\section*{Saturation of the electron density by DX formation: Si in AlN}

\textbf{Problem.} Silicon in AlN at $T=800$ K is modelled as a donor with three charge states: the ionised state $d^+$, the neutral state $d^0$ with one bound electron, and the lattice-relaxed state $DX^-$ with two. Their densities are $N_+$, $N_{\mathrm n}$ and $N_-$, the total donor density is $N_D$, and the density of conduction electrons is $n$. Show by two different methods that, for a negative-$U$ donor whose neutral population can be dropped,
\begin{equation}
n\left(1+\frac{n^2}{n_0^2}\right)=N_D\left(1-\frac{n^2}{n_0^2}\right),
\label{eq:result}
\end{equation}
where $n_0$ is the electron density with the Fermi level at the $(+/-)$ transition level. Find the limits of low and high doping, evaluate them for the model, and state what each method assumes.

\subsection*{1. Premises and conventions}

The layer is uniform and electrically neutral. The donors are identical and independent of one another, and $N_D$ is fixed. The model contains no acceptors, no other charged defects and no holes. Conservation of donors and neutrality then read
\begin{equation}
N_++N_{\mathrm n}+N_-=N_D,\qquad n=N_+-N_-.
\label{eq:balance}
\end{equation}

The conduction band is parabolic, with edge $E_c$, effective mass $m^*$ and spin degeneracy 2. Its electrons are non-degenerate, so that a state of energy $E$ has the occupation $e^{-(E-E_F)/kT}$, where $E_F$ is the Fermi level and $k$ is Boltzmann's constant. Integration over the band gives
\begin{equation}
n=\frac{1}{2\pi^2}\left(\frac{2m^*}{\hbar^2}\right)^{3/2}\int_{E_c}^{\infty}\sqrt{E-E_c}\;e^{-(E-E_F)/kT}\,dE
=N_c\,e^{(E_F-E_c)/kT},
\label{eq:band}
\end{equation}
with
\begin{equation}
N_c=2\left(\frac{m^*kT}{2\pi\hbar^2}\right)^{3/2}.
\label{eq:Nc}
\end{equation}

A transition level is defined as the Fermi level at which two charge states have equal equilibrium populations. In this definition $E_F$ is a free variable, set by an electron reservoir. We write $E_1$ for the $(+/0)$ level, $E_2$ for the $(0/-)$ level and $E_*$ for the $(+/-)$ level. Levels so defined belong to the temperature $T$ and include all degeneracy factors. The correlation energy and the reference density are
\begin{equation}
U=E_2-E_1,\qquad n_0=N_c\,e^{-(E_c-E_*)/kT}.
\label{eq:defs}
\end{equation}
A negative-$U$ donor has $E_2<E_1$. The levels, $E_c$ and $m^*$ are taken to be independent of $n$ and $N_D$.

\subsection*{2. First derivation: the grand partition function}

\textbf{Step 1: weights of the charge states.} Treat one donor as an open system in equilibrium with the band, at temperature $T$ and chemical potential $E_F$. Let $F_j$ be the free energy of the donor when it holds $j=0,1,2$ electrons. It is defined by $e^{-F_j/kT}=\sum_s e^{-E_{j,s}/kT}$, where $s$ runs over the spin, orientational and vibrational states of that charge state, with energies $E_{j,s}$. The lattice relaxation of the DX state is thus contained in $F_2$. The grand partition function is
\begin{equation}
\Xi=e^{-F_0/kT}+e^{-(F_1-E_F)/kT}+e^{-(F_2-2E_F)/kT},
\label{eq:Xi}
\end{equation}
and the probability of each charge state is its term divided by $\Xi$.

\textbf{Step 2: transition levels.} Equating the terms of \eqref{eq:Xi} in pairs gives
\begin{equation}
E_1=F_1-F_0,\qquad E_2=F_2-F_1,\qquad E_*=\frac{F_2-F_0}{2}=\frac{E_1+E_2}{2}.
\label{eq:levels}
\end{equation}
Hence $U=F_0+F_2-2F_1$ is the change of free energy in the reaction $2d^0\to d^++DX^-$, and $E_*-E_1=U/2$. Introduce
\begin{equation}
x=e^{(E_F-E_*)/kT},\qquad \kappa=e^{U/2kT}.
\label{eq:xk}
\end{equation}
The second term of \eqref{eq:Xi} is $e^{(E_F-E_1)/kT}=\kappa x$ times the first. The third is $e^{2(E_F-E_*)/kT}=x^2$ times the first. Therefore
\begin{equation}
\Xi=e^{-F_0/kT}\left(1+\kappa x+x^2\right),\qquad N_+:N_{\mathrm n}:N_-=1:\kappa x:x^2.
\label{eq:ratios}
\end{equation}

\textbf{Step 3: mean occupation and neutrality.} The mean number of electrons on a donor is
\begin{equation}
\langle j\rangle=kT\,\frac{\partial\ln\Xi}{\partial E_F}=\frac{\kappa x+2x^2}{1+\kappa x+x^2}.
\end{equation}
Each donor brings one electron into the layer, and this electron is either bound or in the band. Thus $N_D=n+N_D\langle j\rangle$, which is equivalent to \eqref{eq:balance}, and
\begin{equation}
n=N_D\,\frac{1-x^2}{1+\kappa x+x^2}.
\label{eq:full}
\end{equation}
Dividing \eqref{eq:band} by the definition of $n_0$ in \eqref{eq:defs} gives $x=n/n_0$. Equation \eqref{eq:full} is therefore a closed equation for $n$.

\textbf{Step 4: removal of the neutral state.} Since $1+x^2\ge 2x$, the neutral fraction obeys
\begin{equation}
f=\frac{N_{\mathrm n}}{N_D}=\frac{\kappa x}{1+\kappa x+x^2}\le\frac{\kappa}{2+\kappa},
\label{eq:fmax}
\end{equation}
with equality at $x=1$. For negative $U$ with $|U|\gg 2kT$ we have $\kappa\ll1$, and $f$ is small at every position of the Fermi level. Dropping $\kappa x$ from the denominator of \eqref{eq:full} and multiplying by $1+x^2$ gives
\begin{equation}
n\left(1+x^2\right)=N_D\left(1-x^2\right),\qquad x=\frac{n}{n_0},
\end{equation}
which is \eqref{eq:result}.

\subsection*{3. Second derivation: capture and emission kinetics}

This route follows the electrons in time and assigns no statistical weights to the donor states.

\textbf{Step 1: rate equations.} A donor changes its charge by exchanging one electron at a time with the band:
\begin{equation}
d^++e^-\rightleftharpoons d^0,\qquad d^0+e^-\rightleftharpoons DX^-.
\end{equation}
Let $c_1$ and $c_2$ be the capture coefficients of the two steps (volume per time), and $e_1$ and $e_2$ their emission rates (inverse time). All four are positive and independent of $n$ and $N_D$. Any barrier to the lattice relaxation is contained in $c_2$ and $e_2$. The net capture rates per volume are
\begin{equation}
R_1=c_1nN_+-e_1N_{\mathrm n},\qquad R_2=c_2nN_{\mathrm n}-e_2N_-,
\label{eq:R}
\end{equation}
and the densities change according to
\begin{equation}
\dot N_+=-R_1,\qquad \dot N_{\mathrm n}=R_1-R_2,\qquad \dot N_-=R_2,\qquad \dot n=-R_1-R_2.
\label{eq:rates}
\end{equation}
These equations conserve both $N_++N_{\mathrm n}+N_-$ and $n+N_--N_+$. A layer that satisfies \eqref{eq:balance} at the start therefore satisfies it at all later times.

\textbf{Step 2: elimination of the intermediate.} Set $\dot N_{\mathrm n}=0$. This is true in a stationary state; away from it, it is the premise that the neutral population follows the other densities quasi-statically. Then $R_1=R_2\equiv R$, and \eqref{eq:R} gives
\begin{equation}
N_{\mathrm n}=\frac{c_1nN_++e_2N_-}{e_1+c_2n},\qquad
R=\frac{c_1c_2\,n^2N_+-e_1e_2\,N_-}{e_1+c_2n}.
\label{eq:net}
\end{equation}
Here $R$ is the net rate of the two-electron reaction $d^++2e^-\to DX^-$, and $\dot n=-2R$.

\textbf{Step 3: one equation for $n$.} Solving \eqref{eq:balance} for the charged states gives
\begin{equation}
N_\pm=\tfrac12\left(N_D-N_{\mathrm n}\pm n\right).
\label{eq:Npm}
\end{equation}
Define a density $n_*$ from the rate constants by
\begin{equation}
n_*^2=\frac{e_1e_2}{c_1c_2}.
\label{eq:nstar}
\end{equation}
Inserting \eqref{eq:Npm} into \eqref{eq:net} and collecting terms yields
\begin{equation}
\dot n=\frac{e_1e_2}{e_1+c_2n}\left[(N_D-N_{\mathrm n})\left(1-\frac{n^2}{n_*^2}\right)-n\left(1+\frac{n^2}{n_*^2}\right)\right].
\label{eq:ndot}
\end{equation}
For $N_{\mathrm n}\ll N_D$ replace $N_D-N_{\mathrm n}$ by $N_D$. The bracket is then a strictly decreasing function of $n\ge0$, equal to $N_D$ at $n=0$ and to $-2n_*$ at $n=n_*$. It has one zero between these points. The prefactor is positive, so $n$ rises below this zero and falls above it. The layer thus relaxes to the state in which
\begin{equation}
n\left(1+\frac{n^2}{n_*^2}\right)=N_D\left(1-\frac{n^2}{n_*^2}\right).
\label{eq:stationary}
\end{equation}

\textbf{Step 4: identification of $n_*$.} In any stationary state $\dot N_+=\dot N_-=0$, so that $R_1=R_2=0$ and
\begin{equation}
\frac{N_{\mathrm n}}{N_+}=\frac{c_1n}{e_1},\qquad
\frac{N_-}{N_{\mathrm n}}=\frac{c_2n}{e_2},\qquad
\frac{N_-}{N_+}=\frac{n^2}{n_*^2}.
\label{eq:kinratios}
\end{equation}
Let the four rate constants be those of thermal equilibrium at $T$. Because they do not depend on $n$, they can be evaluated in an equilibrium state whose Fermi level is held by a reservoir. Choose $E_F=E_*$. Then $N_-=N_+$ by the definition of the level, and $n=n_0$ by \eqref{eq:band} and \eqref{eq:defs}. The last ratio in \eqref{eq:kinratios} gives $n_*=n_0$, and \eqref{eq:stationary} becomes \eqref{eq:result}.

\textbf{Step 5: condition for a small neutral population.} The same argument at $E_F=E_1$ and at $E_F=E_2$ gives
\begin{equation}
\frac{e_1}{c_1}=N_c\,e^{-(E_c-E_1)/kT},\qquad \frac{e_2}{c_2}=N_c\,e^{-(E_c-E_2)/kT}.
\label{eq:db}
\end{equation}
Their product is $n_0^2$, which reproduces $E_*=(E_1+E_2)/2$. The first ratio in \eqref{eq:kinratios} can be written as $\kappa_*\,n/n_*$, where
\begin{equation}
\kappa_*=\sqrt{\frac{c_1e_2}{c_2e_1}}=e^{U/2kT}=\kappa .
\label{eq:kstar}
\end{equation}
The stationary populations are therefore in the ratio $1:\kappa x:x^2$ with $x=n/n_0$. The two routes agree on all three populations, and the bound \eqref{eq:fmax} justifies the replacement made in Step 3 for the stationary state.

\subsection*{4. Low and high doping}

With $D=N_D/n_0$, equation \eqref{eq:result} becomes
\begin{equation}
D=\frac{x\,(1+x^2)}{1-x^2}.
\label{eq:D}
\end{equation}
A positive $D$ requires $0<x<1$, so $n<n_0$ at every doping. Logarithmic differentiation gives
\begin{equation}
\frac{d\ln n}{d\ln N_D}=\frac{1-x^4}{1+4x^2-x^4}.
\label{eq:slope}
\end{equation}
This slope lies between 0 and 1, tends to 1 as $x\to0$ and tends to 0 as $x\to1$. The electron density thus rises monotonically with doping and levels off.

\textbf{Low doping.} For small $x$, \eqref{eq:D} reads $D=x+2x^3+\dots$, and inversion gives
\begin{equation}
n=N_D\left[1-2\left(\frac{N_D}{n_0}\right)^2+\dots\right],\qquad N_D\ll n_0 .
\end{equation}
To leading order every donor is ionised and $n=N_D$.

\textbf{High doping.} Put $x=1-y$ with small $y$. Then $1/D=y+\tfrac32y^2+\dots$, and inversion gives
\begin{equation}
n=n_0\left[1-\frac{n_0}{N_D}+\frac32\left(\frac{n_0}{N_D}\right)^2-\dots\right],\qquad N_D\gg n_0 .
\end{equation}
The density saturates at $n_0$. By \eqref{eq:Npm} with $N_{\mathrm n}$ dropped, $N_+$ and $N_-$ both approach $N_D/2$: of each two added donors, one takes up the electron that the other releases.

\textbf{Fermi level and crossover.} Since $(1-x^2)/(1+x^2)=-\tanh(\ln x)$, equation \eqref{eq:result} is equivalent to
\begin{equation}
E_F=E_*-kT\,\operatorname{artanh}\frac{n}{N_D}.
\label{eq:EF}
\end{equation}
As $n/N_D\to0$ the Fermi level approaches $E_*$ from below and is pinned there. The ratio $n/N_D$ equals $1/2$ at $x^2=1/3$, that is, at $N_D=2n_0/\sqrt3$.

\textbf{Error from dropping the neutral state.} By \eqref{eq:ndot} with $\dot n=0$, the density $n_{\mathrm{full}}$ that solves \eqref{eq:full} also solves \eqref{eq:result} with $N_D$ replaced by $(1-f)N_D$. Because the slope \eqref{eq:slope} lies between 0 and 1,
\begin{equation}
(1-f)\,n<n_{\mathrm{full}}<n,
\label{eq:error}
\end{equation}
where $n$ solves \eqref{eq:result} at the doping $N_D$. The relative difference is thus below $\kappa/(2+\kappa)$. Moreover, \eqref{eq:full} gives $x\to1$ as $N_D\to\infty$ for any fixed $\kappa$, so the neutral state leaves the limit $n_0$ unchanged.

\subsection*{5. Values for the model of Si-doped AlN}

Take the assumed parameters $m^*=0.3\,m_e$, with $m_e$ the free-electron mass, $E_c-E_1=0.05$ eV and $E_c-E_2=0.45$ eV at 800 K. The densities and energies that follow are those of this model. The parameters give $U=-0.40$ eV and $E_c-E_*=0.25$ eV. With $kT=68.9$ meV, equations \eqref{eq:Nc} and \eqref{eq:defs} give
\begin{equation}
N_c=1.80 \times 10^{19}\ \mathrm{cm^{-3}},\qquad n_0=4.78 \times 10^{17}\ \mathrm{cm^{-3}}.
\end{equation}
From \eqref{eq:xk}, $\kappa=0.0550$. The neutral fraction, and with it the relative difference in \eqref{eq:error}, is at most $2.67$ per cent.

In the table, $n$ is the root of \eqref{eq:result}, $N_-/N_D=(1-n/N_D)/2$, and $E_*-E_F$ follows from \eqref{eq:EF}. The last column is the root of \eqref{eq:full}.

\begin{center}
\begin{tabular}{cccccc}
\hline
$N_D$ (cm$^{-3}$) & $n$ (cm$^{-3}$) & $n/N_D$ & $N_-/N_D$ & $E_*-E_F$ (meV) & $n_{\mathrm{full}}$ (cm$^{-3}$)\\
\hline
$1.0 \times 10^{16}$ & $9.99 \times 10^{15}$ & $0.999$ & $4.37 \times 10^{-4}$ & $267$ & $9.98 \times 10^{15}$\\
$1.0 \times 10^{17}$ & $9.27 \times 10^{16}$ & $0.927$ & $0.0363$ & $113$ & $9.19 \times 10^{16}$\\
$1.0 \times 10^{18}$ & $3.37 \times 10^{17}$ & $0.337$ & $0.332$ & $24.1$ & $3.34 \times 10^{17}$\\
$1.0 \times 10^{19}$ & $4.56 \times 10^{17}$ & $0.0456$ & $0.477$ & $3.15$ & $4.56 \times 10^{17}$\\
$1.0 \times 10^{20}$ & $4.76 \times 10^{17}$ & $0.00476$ & $0.498$ & $0.328$ & $4.76 \times 10^{17}$\\
\hline
\end{tabular}
\end{center}

The ratio $n/N_D$ falls to $1/2$ at $N_D=5.52 \times 10^{17}\ \mathrm{cm^{-3}}$. The tenfold increase of doping between the last two rows raises $n$ by $4.2$ per cent.

The electron density follows $n=N_D$ at low doping, bends over near the marked point $n/N_D=1/2$ and saturates at $n_0=4.78 \times 10^{17}\ \mathrm{cm^{-3}}$. The figure shows the roots of \eqref{eq:result} and \eqref{eq:full} against $N_D$, together with the two limits, for the model at 800 K with $E_c-E_*=0.25$ eV and $U=-0.40$ eV. The two roots nearly coincide, since they differ by less than $2.67$ per cent at every doping.

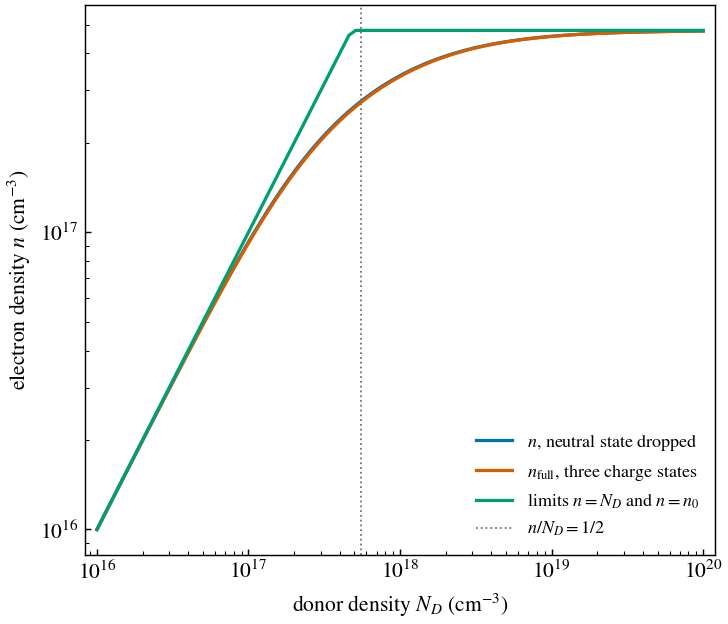

The premise of non-degeneracy can be checked from $n_0$. With $z=e^{-(E-E_F)/kT}$, the Fermi occupation $z/(1+z)$ lies between $z-z^2$ and $z$. Integrating these bounds over the band shows that the Fermi--Dirac density lies below \eqref{eq:band} by a fraction of at most $2^{-3/2}e^{(E_F-E_c)/kT}$. Since $E_F<E_*$, this fraction is less than $n_0/(2^{3/2}N_c)$, or $0.94$ per cent, at every doping.

For an Al-rich AlGaN alloy that obeys the same premises, the composition enters \eqref{eq:result} through $n_0\propto m^{*3/2}e^{-(E_c-E_*)/kT}$. At fixed $m^*$ and 800 K, each increase of $E_c-E_*$ by $kT\ln10=0.159$ eV lowers the saturation density tenfold.

\subsection*{6. What each route assumes}

\textbf{Both routes} use the balances \eqref{eq:balance}: a uniform, neutral layer with a fixed number of donors, without acceptors, other charged defects or holes. Both treat the donors as identical and independent, with three charge states and with levels that do not move with doping. Both use the non-degenerate band formula \eqref{eq:band}, for which $n_0\ll N_c$ suffices. Both need $\kappa\ll1$ to reduce the three-state equation \eqref{eq:full} to \eqref{eq:result}.

\textbf{The partition-function route} assumes thermal equilibrium among the band, the donors and the lattice, with one temperature and one Fermi level. This includes equilibrium between the relaxed DX configuration and the other two states. It assumes nothing about the mechanism or speed of electron exchange. It expresses the transition levels through the free energies $F_j$ and contains no time scale.

\textbf{The kinetic route} assumes a mechanism: successive one-electron exchanges with the band, with capture proportional to $n$ and no direct transfer between donors. It describes each charge state by one population with constant rate coefficients, which presumes that the band electrons and the internal states of each charge state thermalise between exchanges. The stationary relation requires that the populations have stopped changing, and the proof of relaxation towards it uses the quasi-static premise of Step 2 together with $N_{\mathrm n}\ll N_D$.

Thermal equilibrium enters the kinetic route in Steps 4 and 5, where the rate constants are tied to the transition levels. For constant rates that are not thermal, \eqref{eq:stationary} still holds when $\sqrt{c_1e_2/(c_2e_1)}\ll1$, and the density saturates at $n_*$ of \eqref{eq:nstar}. For thermal rates, a barrier that reduces $c_2$ and $e_2$ by the same factor reduces the prefactor in \eqref{eq:ndot} and leaves the ratios \eqref{eq:db} unchanged. It slows the approach to the stationary state, while the saturation density remains $n_0$.